A liquid gallium droplet sits on top of a growing GaAs nanowire, its base covering the whole top facet of radius $R$. In a side-view image one would measure its contact angle $\beta$, taken through the liquid. The model calculation below holds $\beta$ fixed, neglects gallium evaporation, and gives only rates and times.

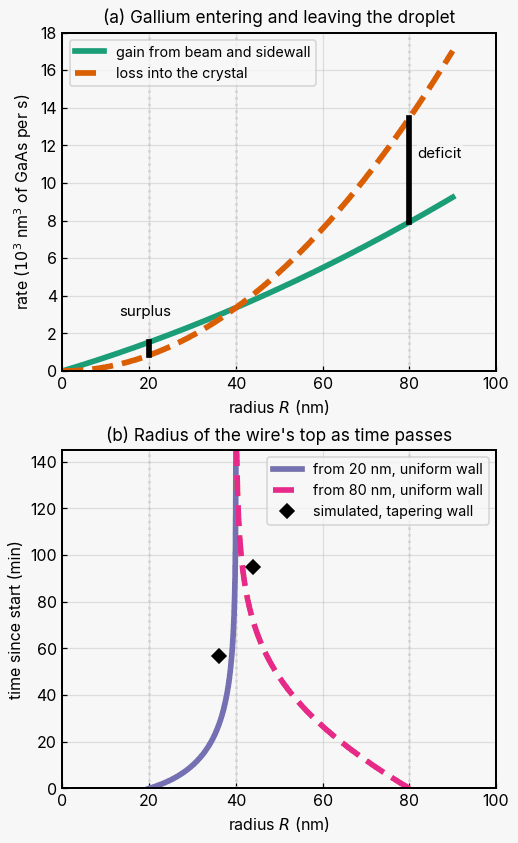

**Exercise.** Use the shrinkage from 80 to 60 nm along the dashed magenta curve to find $\beta$. The gallium in 1 nm³ of GaAs fills 0.442 nm³ as a liquid. The droplet is a spherical cap of volume

$$V=\frac{\pi}{3}fR^3,\qquad f=\frac{(1-\cos\beta)(2+\cos\beta)}{(1+\cos\beta)\sin\beta}.$$

**Solution.** The droplet's lost volume is the net loss rate multiplied by the time.

*Time.* In panel (b), the magenta curve reaches 60 nm after about 27 min, or 1620 s.

*Rate.* In panel (a), the gap between the orange and teal curves narrows as the wire thins. Its value halfway, at 70 nm, serves as the average: about $3.6\times10^3$ nm³ of GaAs per second.

*Volume.* The liquid lost is

$$\Delta V\approx 0.442\times3.6\times10^3\times1620\approx2.6\times10^6\ \text{nm}^3.$$

Over the same step, $R^3$ falls by $80^3-60^3=2.96\times10^5$ nm³. Hence

$$f=\frac{3}{\pi}\,\frac{2.6\times10^6}{2.96\times10^5}\approx8.4.$$

*Angle.* Trying values gives $f=6.4$ at 125°, 8.1 at 130° and 8.6 at 131°. So $\beta\approx130^\circ$: the droplet bulges well beyond the wire and holds about four times as much liquid as a hemisphere on the same base.

The angle comes out sharply because $f$ climbs so steeply here: a 10% error in the readings shifts $\beta$ by only about 2°.

The two panels can be combined because both assume a sidewall with the same radius as the top. A real shrinking wire stays wider below, which feeds the droplet longer; the upper black diamond shows the delay. Pairing that longer time with panel (a) would make $\beta$ too large.